Canonical Van Vleck transformation and its equality with the des Cloizeaux Hamiltonian

An effective Hamiltonian is an operator on a small model space whose eigenvalues are a chosen set of eigenvalues of the full Hamiltonian. We construct two Hermitian ones. The Van Vleck construction rotates the whole space until the Hamiltonian is block diagonal. The des Cloizeaux construction projects the chosen eigenvectors onto the model space and orthonormalises the projections. We prove that both give the same operator, expand it through third order, and evaluate it for a model of Λ doubling in OH.

1. Premises and conventions

(P1) H is a Hermitian operator on a space of finite dimension. An orthogonal projector P of rank d defines the model space, and Q = 1 − P projects onto its complement.

(P2) We choose d orthonormal eigenvectors Ψ_k, with HΨ_k = ℰ_k Ψ_k, and call their span the target space T. Their projections φ_k = PΨ_k are linearly independent. Equivalently, no nonzero vector of T is orthogonal to the model space.

(P3) For the perturbation expansion we write H = H₀ + λV, with H₀ and V Hermitian, λ real, and H₀ commuting with P. The orthonormal eigenvectors of H₀ are labelled i, j in the model space and a, b in the complement. Their energies satisfy E_i ≠ E_a for every pair i, a. The E_i may be equal to one another or different. Matrix elements are written V_ia = ⟨i|V|a⟩.

Sections 2 to 7 use (P1) and (P2) and place no other condition on the strength of the coupling. Premise (P3) enters in section 8.

Any operator F splits into a block-diagonal part F_D = PFP + QFQ and an off-diagonal part F_X = PFQ + QFP. Because PQ = 0, the product of two off-diagonal operators is block diagonal, and the product of a block-diagonal and an off-diagonal operator is off-diagonal. Inverses and square roots of operators on the model space are taken within that space, and square roots are the positive ones. The norm ‖F‖ is the largest singular value of F.

2. The wave operator and the Bloch Hamiltonian

By (P2) the φ_k form a basis of the model space. We can therefore define a linear operator Ω, the wave operator, by Ωφ_k = Ψ_k and ΩQ = 0. Since PΩφ_k = φ_k for every k, we have PΩ = P, and so

  Ω = P + χ,   χ = QΩP.   (1)

For any model vector p, Ωp is the unique vector of T whose projection is p. It follows that χ depends on T and not on the basis chosen in T.

The Bloch Hamiltonian is defined by

  H_B = PHΩ = PHP + PHQχ.   (2)

It satisfies H_B φ_k = PHΨ_k = ℰ_k φ_k, so it has the chosen eigenvalues. Applied to φ_k, both HΩ and ΩH_B give ℰ_k Ψ_k, and both vanish on the complement. Hence

  HΩ = ΩH_B.   (3)

Multiplying (3) by Q from the left and inserting (1) and (2) gives the Bloch equation

  QHP + QHQχ − χPHP − χPHQχ = 0.   (4)

Conversely, let χ = QχP solve (4). Then (3) holds for Ω = P + χ, so the range of Ω is invariant under H. This range is spanned by d orthonormal eigenvectors because H is Hermitian, and it satisfies (P2) because PΩ = P.

Projections of orthogonal vectors need not be orthogonal. The eigenvectors φ_k of H_B therefore need not be orthogonal, and H_B need not be Hermitian.

3. The des Cloizeaux Hamiltonian

Define the metric operator on the model space,

  M = Ω†Ω = P + χ†χ.   (5)

The cross terms vanish because Pχ = 0. For a model vector p we have ⟨p|M|p⟩ = ‖p‖² + ‖χp‖², so M is positive definite and M^(1/2) and M^(−1/2) exist. The orthonormality of the Ψ_k reads

  δ_kl = ⟨Ωφ_k|Ωφ_l⟩ = ⟨φ_k|M|φ_l⟩.

The vectors

  ψ_k = M^(1/2) φ_k   (6)

are therefore an orthonormal basis of the model space.

They are the symmetrically (Löwdin) orthonormalised projections. To see this, let Φ be the square matrix whose columns are the φ_k in an orthonormal model basis. The relation above is Φ†MΦ = 1, which gives M = (ΦΦ†)⁻¹. The columns of (ΦΦ†)^(−1/2) Φ are thus the ψ_k. Inserting the singular value decomposition of Φ shows that this matrix equals Φ(Φ†Φ)^(−1/2), which is the definition of symmetric orthonormalisation.

The des Cloizeaux Hamiltonian is the Hermitian operator with these eigenvectors and the chosen eigenvalues:

  H_dC = Σ_k ℰ_k |ψ_k⟩⟨ψ_k| = M^(1/2) H_B M^(−1/2).   (7)

The second form holds because it sends each ψ_k to ℰ_k ψ_k. Multiplying (3) by Ω† gives Ω†HΩ = M H_B. Substituting H_B = M⁻¹Ω†HΩ in (7) yields

  H_dC = M^(−1/2) Ω†HΩ M^(−1/2).   (8)

4. The canonical Van Vleck transformation

We now look for an operator G with four properties.

(C1) G† = −G, so that exp(G) is unitary with inverse exp(−G).
(C2) PGP = QGQ = 0. This is the canonical condition.
(C3) exp(G) maps the model space onto T.
(C4) ‖G‖ < π/2.

The transformed and the effective Hamiltonian are

  H′ = exp(−G) H exp(G),   H_eff = PH′P.   (9)

Condition (C3) makes H′ block diagonal. Indeed, exp(G) takes a model vector into T, H keeps it in T, and exp(−G) returns it to the model space. Thus QH′P = 0, and PH′Q = 0 follows by taking the adjoint. Conversely, if H′ is block diagonal, the image of the model space under exp(G) is invariant under H. So (C3) is the demand for block-diagonal form together with the choice of the invariant space.

To evaluate the exponential, put g = QGP. Conditions (C1) and (C2) give G = g − g†. The singular value decomposition of g is

  g = Σ_m θ_m |q_m⟩⟨p_m|,   m = 1, …, r,

where r is the rank of g, the θ_m are positive, the p_m are orthonormal model vectors and the q_m are orthonormal vectors of the complement. Then

  G = Σ_m θ_m Y_m,   Y_m = |q_m⟩⟨p_m| − |p_m⟩⟨q_m|.   (10)

The operator Y_m sends p_m to q_m, sends q_m to −p_m, and annihilates every vector orthogonal to both. On the plane spanned by p_m and q_m its square is −1 and its eigenvalues are ±i. Different planes are orthogonal, so Y_m Y_l = 0 for m ≠ l. The nonzero eigenvalues of G are therefore ±iθ_m, and (C4) says that every θ_m is smaller than π/2.

On plane m the even powers of G in the exponential series sum to cosh G = cos θ_m, and the odd powers sum to sinh G = Y_m sin θ_m. On vectors orthogonal to all the planes, cosh G = 1 and sinh G = 0. Collecting these results,

  exp(G) = 1 + Σ_m [Y_m sin θ_m + Y_m² (1 − cos θ_m)],   (11)

  exp(G) p_m = p_m cos θ_m + q_m sin θ_m.   (12)

The transformation is a set of independent plane rotations, each turning one model vector toward the complement. By (C4) every cos θ_m is positive, so cosh G is invertible and

  tanh G = Σ_m Y_m tan θ_m.   (13)

If r < d, we complete the p_m to an orthonormal basis of the model space and set θ_m = 0 for the added vectors. Equation (12) then holds for all d of them, with the q_m term absent for the added ones.

5. The generator in closed form

Uniqueness. Suppose that G satisfies (C1) to (C4). Dividing (12) by cos θ_m shows that p_m + q_m tan θ_m lies in T. Its projection on the model space is p_m, so by section 2 it equals Ωp_m. Comparison with (1) gives

  χ = Σ_m tan θ_m |q_m⟩⟨p_m|.   (14)

The singular values of χ are thus t_m = tan θ_m. Subtracting the adjoint of (14) and using (13),

  χ − χ† = Σ_m Y_m tan θ_m = tanh G.

For an anti-Hermitian operator we define arctanh on its eigenvectors by arctanh(it) = i arctan t, with t real and arctan t between −π/2 and π/2. Since tanh(iθ) = i tan θ, this function inverts tanh on the eigenvalues that (C4) allows. Therefore

  G = arctanh(χ − χ†).   (15)

The target space fixes χ, and χ fixes G through (15). There is at most one solution.

Existence. Start from the χ that (P2) provides and take its singular value decomposition, with singular values t_m and vectors p_m and q_m. Set θ_m = arctan t_m and define G by (10). Conditions (C1), (C2) and (C4) hold by construction. Equation (12) becomes

  exp(G) p_m = cos θ_m (p_m + t_m q_m) = cos θ_m Ωp_m.   (16)

The d vectors Ωp_m span T and no cosine vanishes, so (C3) holds as well. Under (P1) and (P2) the canonical transformation exists and is unique.

Formula (15) holds for singular values t_m of any size. When ‖χ‖ < 1, the eigenvalues of K = χ − χ† lie inside the circle of convergence of the Taylor series of arctanh, and

  G = K + K³/3 + K⁵/5 + …   (17)

Because χ² = 0, we have K² = −χ†χ − χχ† and K³ = −χχ†χ + χ†χχ†. The lower off-diagonal block of (17) is then QGP = χ − χχ†χ/3 + …, so QGP and χ first differ at third order in χ.

6. Equality of the two effective Hamiltonians

Insert (14) in (5). The metric is diagonal in the basis p_m, with eigenvalues 1 + tan²θ_m = 1/cos²θ_m. The cosines are positive, so

  M^(−1/2) = Σ_m cos θ_m |p_m⟩⟨p_m|,   (18)

where the sum runs over all d basis vectors. By (16), the operators exp(G)P and ΩM^(−1/2) have the same action on every p_m. Both vanish on the complement. Hence

  exp(G) P = Ω M^(−1/2) = (P + χ)(P + χ†χ)^(−1/2).   (19)

The adjoint of (19) is P exp(−G) = M^(−1/2) Ω†. Putting both into (9) and comparing with (8) gives the result:

  H_eff = M^(−1/2) Ω†HΩ M^(−1/2) = H_dC.   (20)

This is an equality of operators, so the two matrices agree element by element in any model basis. The full eigenvectors are recovered with (6) and (19):

  exp(G) ψ_k = Ω M^(−1/2) M^(1/2) φ_k = Ψ_k.

7. What the canonical and the norm conditions select

Let Z be any linear map of the model space onto T that preserves scalar products, extended by ZQ = 0. Then u = P exp(−G) Z is unitary on the model space, and Z = exp(G) u. The effective Hamiltonian belonging to Z is

  Z†HZ = u† H_dC u.

Block-diagonal form thus fixes the effective Hamiltonian up to a unitary change of model basis.

To measure how far Z moves the model vectors, sum the squared displacements over an orthonormal model basis. Equation (19) gives PZ = M^(−1/2) u, and with (18) the sum is

  Tr[(Z − P)†(Z − P)] = 2d − 2 Σ_m cos θ_m Re⟨p_m|u|p_m⟩.

Each Re⟨p_m|u|p_m⟩ is at most 1, and equality requires u p_m = p_m. All cosines are positive, so the minimum is reached at u = P and at no other u. The canonical transformation is the one that carries the model space onto T with the least displacement.

Condition (C4) cannot be dropped from the theorem. Replace θ₁ by θ₁ + π in (10). Conditions (C1) to (C3) still hold, but by (11) the exponential changes sign on the first plane. This corresponds to u = P − 2|p₁⟩⟨p₁|. The resulting effective Hamiltonian differs from H_dC unless |p₁⟩⟨p₁| commutes with H_dC.

8. Perturbation expansion

We now add (P3). At λ = 0, equation (4) has the solution χ = 0. The derivative of its left side with respect to χ at that point multiplies each element χ_ai by E_a − E_i, so it is invertible. The left side is a polynomial in χ and λ. By the analytic implicit function theorem there is, for sufficiently small |λ|, a unique solution χ(λ) with χ(0) = 0, given by a convergent power series. We take the range of P + χ(λ) as T. By (17) the generator is then also a power series,

  G = λG⁽¹⁾ + λ²G⁽²⁾ + …

The commutator expansion of (9) is

  H′ = H + [H, G] + (1/2)[[H, G], G] + (1/6)[[[H, G], G], G] + …

Here H_D = H₀ + λV_D and H_X = λV_X. Since G is off-diagonal, each commutator with G turns a block-diagonal operator into an off-diagonal one and the reverse. Both H_X and G are of first order in λ. The off-diagonal part of H′, which must vanish, and the block-diagonal part are therefore

  0 = H_X + [H_D, G] + O(λ³),   (21)

  H′ = H_D + [H_X, G] + (1/2)[[H_D, G], G] + O(λ⁴).   (22)

By (21), the inner commutator in (22) is −H_X + O(λ³). The double commutator then cancels half of the single one:

  H′ = H_D + (1/2)[H_X, G] + O(λ⁴).   (23)

The first and second orders of (21) are

  [H₀, G⁽¹⁾] = −V_X,   [H₀, G⁽²⁾] = −[V_D, G⁽¹⁾].

The ai element of [H₀, F] is (E_a − E_i)F_ai for any F. Solving for the elements of the generator,

  G⁽¹⁾_ai = V_ai/(E_i − E_a),   (24)

  G⁽²⁾_ai = [Σ_b V_ab G⁽¹⁾_bi − Σ_j G⁽¹⁾_aj V_ji]/(E_i − E_a).   (25)

The other block follows from (C1): G_ia = −(G_ai)*, where the star denotes complex conjugation. The model-space elements of the commutator in (23) are thus

  [V_X, G]_ij = Σ_a [V_ia G_aj + (G_ai)* V_aj].

Inserting (24) and (25) and sorting by powers of λ gives

  (H_eff)_ij = E_i δ_ij + λV_ij + λ²H⁽²⁾_ij + λ³H⁽³⁾_ij + O(λ⁴),

  H⁽²⁾_ij = (1/2) Σ_a V_ia V_aj [1/(E_i − E_a) + 1/(E_j − E_a)],   (26)

  H⁽³⁾_ij = (1/2) Σ_a [V_ia G⁽²⁾_aj + (G⁽²⁾_ai)* V_aj].   (27)

Both corrections are Hermitian. Every denominator is a difference between a model energy and an energy of the complement, so the expressions stay finite when model levels coincide. Mixing within the model space is obtained by diagonalising H_eff.

Equation (26) can also be reached from the des Cloizeaux side. The first order of (4) gives χ_ai = λV_ai/(E_i − E_a) + O(λ²). By (2), the coefficient of λ² in H_B is

  Σ_a V_ia V_aj/(E_j − E_a).

Expanding M^(±1/2) = P ± χ†χ/2 + O(λ⁴) in (7) gives

  H_dC = H_B + (1/2)[χ†χ, H₀] + O(λ³).

The commutator term contributes to the ij element, at order λ²,

  (1/2) Σ_a V_ia V_aj (E_j − E_i)/[(E_i − E_a)(E_j − E_a)]
  = (1/2) Σ_a V_ia V_aj [1/(E_i − E_a) − 1/(E_j − E_a)].

Adding this to the Bloch term reproduces (26), as (20) requires. At second order, symmetric orthonormalisation replaces the Bloch reciprocal denominator by the mean of those for the row and the column.

9. Illustration: Λ doubling in a model of the ²Π ground state of OH

The model is a rigid diatomic rotor with one ²Π and one ²Σ⁺ electronic state. We take their orbital parts to be the three components Λ = 1, 0, −1 of an angular momentum L with quantum number 1. The spin S has projection σ = ±1/2 on the molecular axis z. The total angular momentum has quantum number J and axial projection ω = Λ + σ. Angular momenta are in units of ħ and energies are wavenumbers.

The model has three assumed parameters: a spin–orbit constant A = −140 cm⁻¹, a rotational constant B = 18 cm⁻¹ common to both states, and a Σ–Π separation Δ = 32000 cm⁻¹. All numbers below belong to this model and are not data for the real molecule.

The Hamiltonian is the sum of the electronic energy, the spin–orbit term A L·S and the rotational energy B[(J_x − L_x − S_x)² + (J_y − L_y − S_y)²]. The term B(L_x² + L_y²) depends on Λ² alone, and we absorb it in Δ and in the zero of energy. Expanding the rest in molecule-fixed ladder operators,

  H = Δ(1 − L_z²) + A L_z S_z + B[J(J + 1) − J_z² + 1/2]
    + (A/2 + B)(L₊S₋ + L₋S₊)
    − B(J₊L₋ + J₋L₊) − B(J₊S₋ + J₋S₊).   (28)

The 1/2 in the bracket is S_x² + S_y². In the molecule-fixed frame J₊ lowers ω and J₋ raises it, so every term preserves ω = Λ + σ. We choose phases that make all ladder elements real and positive. They are √2 for L and 1 for S. With x = J + 1/2 and y = √(x² − 1), the elements of J± are y between |ω| = 3/2 and |ω| = 1/2, and x between ω = 1/2 and ω = −1/2.

For J ≥ 3/2 there are six states |Λ, σ⟩ for each space-fixed projection of the total angular momentum. The matrix of (28) is unchanged when Λ and σ are both reversed. It therefore separates into two blocks in the combinations

  (|Λ, σ⟩ + ε|−Λ, −σ⟩)/√2,   ε = ±1.

We call the block ε = +1 e and the block ε = −1 f. In each block, state 1 is built from |1, 1/2⟩ (²Π with |ω| = 3/2), state 2 from |1, −1/2⟩ (²Π with |ω| = 1/2), and state 3 from |0, 1/2⟩ (²Σ⁺). The block is a real symmetric 3 × 3 matrix with elements

  H₁₁ = A/2 + B(x² − 2),   H₁₂ = −By,
  H₂₂ = −A/2 + Bx²,   H₁₃ = −√2 By,
  H₃₃ = Δ + Bx(x − ε),   H₂₃ = √2 (A/2 + B − εBx).   (29)

The terms in ε come from the elements that join ω = 1/2 to ω = −1/2. States 1 and 2 span the model space, and the two lowest eigenvectors span T. The block PHP does not contain ε, so its e and f levels coincide. Their splitting through the coupling to state 3 is the Λ doubling. For the lower level of each block we define it as δE = ℰ(f) − ℰ(e).

Second order. Choose H₀ diagonal, with E₁ = A/2, E₂ = −A/2 and E₃ = Δ. Put V = H − H₀ and λ = 1. With D₁ = Δ − A/2 and D₂ = Δ + A/2, equation (26) gives

  H⁽²⁾₁₁ = −2B²y²/D₁,
  H⁽²⁾₂₂ = −2(A/2 + B − εBx)²/D₂,
  H⁽²⁾₁₂ = By(A/2 + B − εBx)(1/D₁ + 1/D₂).   (30)

The first element does not depend on ε. The second contains 2εBx(A + 2B)/D₂, and the third contains −εB²xy(1/D₁ + 1/D₂). Since 2B − A is positive, the lower eigenvector of PHP is (cos α, sin α), with tan 2α = 2By/(2B − A) and 0 < α < π/4. Taking the expectation value of (30) in this vector for each ε gives the doubling to first order in H⁽²⁾:

  δE ≈ 4Bx[By sin α cos α (1/D₁ + 1/D₂) − (A + 2B) sin²α/D₂].   (31)

Both terms contain sin α. At this order the lower level acquires its doubling through the rotational mixing of states 1 and 2.

Closed form. Let w be the eigenvector of (29) with the highest eigenvalue ℰ₃, which for our parameters lies above both eigenvalues of PHP. The model-space part of its eigenvalue equation gives Pw = (ℰ₃ − PHP)⁻¹ PHQ w. Its third component is therefore nonzero, since otherwise w would vanish. State 3 is then not in T, the orthogonal complement of w, so (P2) holds. The condition w†(P + χ) = 0 gives

  χ = −QHP (ℰ₃ − PHP)⁻¹.   (32)

This is a row (χ₁, χ₂) with the single singular value t = √(χ₁² + χ₂²). There is one rotation plane, with θ = arctan t and Y = (χ − χ†)/t. Equation (11) supplies exp(G) for the Van Vleck route (9). For the des Cloizeaux route (7), equation (18) gives

  M^(−1/2) = P + (cos θ − 1) χ†χ/t².

Numbers for J = 3/2. Here x = 2 and y = √3. The model block has H₁₁ = -34.00 cm⁻¹, H₂₂ = 142.00 cm⁻¹ and H₁₂ = -31.18 cm⁻¹. Its mixing angle is α = 0.170 rad, and (31) gives δE ≈ 0.0603 cm⁻¹. Equation (32) gives

  e:  χ₁ = 0.001371,  χ₂ = 0.003901,  θ = 0.004135 rad
  f:  χ₁ = 0.001371,  χ₂ = 7.065 × 10⁻⁴,  θ = 0.001542 rad

The elements of H_eff − PHP, in cm⁻¹, are:

  Element   Second order (30)   Van Vleck (9)   des Cloizeaux (7)
  e, 11     -0.060617           -0.060449       -0.060449
  e, 22     -0.485061           -0.485433       -0.485433
  e, 12     -0.171474           -0.171302       -0.171302
  f, 11     -0.060617           -0.060451       -0.060451
  f, 22     -0.016035           -0.015987       -0.015987
  f, 12     -0.031177           -0.031087       -0.031087

The last two columns agree, as (20) states. The Bloch Hamiltonian built from the same χ is not symmetric: in the e block, H_B − PHP has the 12 element -0.171981 cm⁻¹ and the 21 element -0.170624 cm⁻¹.

The off-diagonal element of H_eff − PHP in the e block is plotted against Δ, which is lowered far below its assumed value to strengthen the mixing, with J = 3/2, A = −140 cm⁻¹ and B = 18 cm⁻¹ held fixed. As Δ decreases, the 12 and 21 elements of H_B − PHP move apart and the second-order result (30) loses its accuracy. The Van Vleck and des Cloizeaux elements lie on a single curve between the two Bloch elements, because (20) holds at any strength of the coupling.

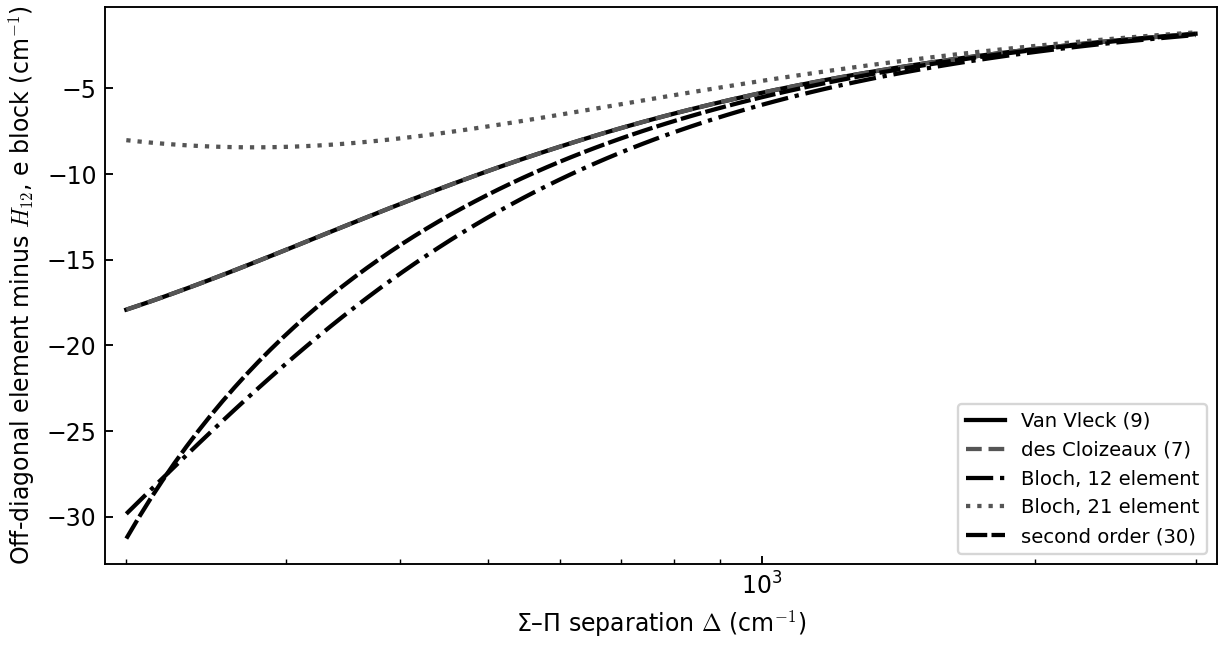

Diagonalising each matrix gives the lower levels and their splitting, in cm⁻¹:

  Matrix                  ℰ(e)          ℰ(f)          δE
  PHP                     -39.359520    -39.359520    0
  Through second order    -39.489873    -39.429272    0.060601
  Through third order     -39.489666    -39.429079    0.060587
  Closed-form H_eff       -39.489663    -39.429079    0.060584
  Full 3 × 3 block        -39.489663    -39.429079    0.060584

Adding the third-order term (27) reduces the error of each level by more than a factor of ten, and the closed-form 2 × 2 operator reproduces the levels of the full block. In this model the lower J = 3/2 level is a Λ doublet split by 0.06058 cm⁻¹, with the f component above the e component.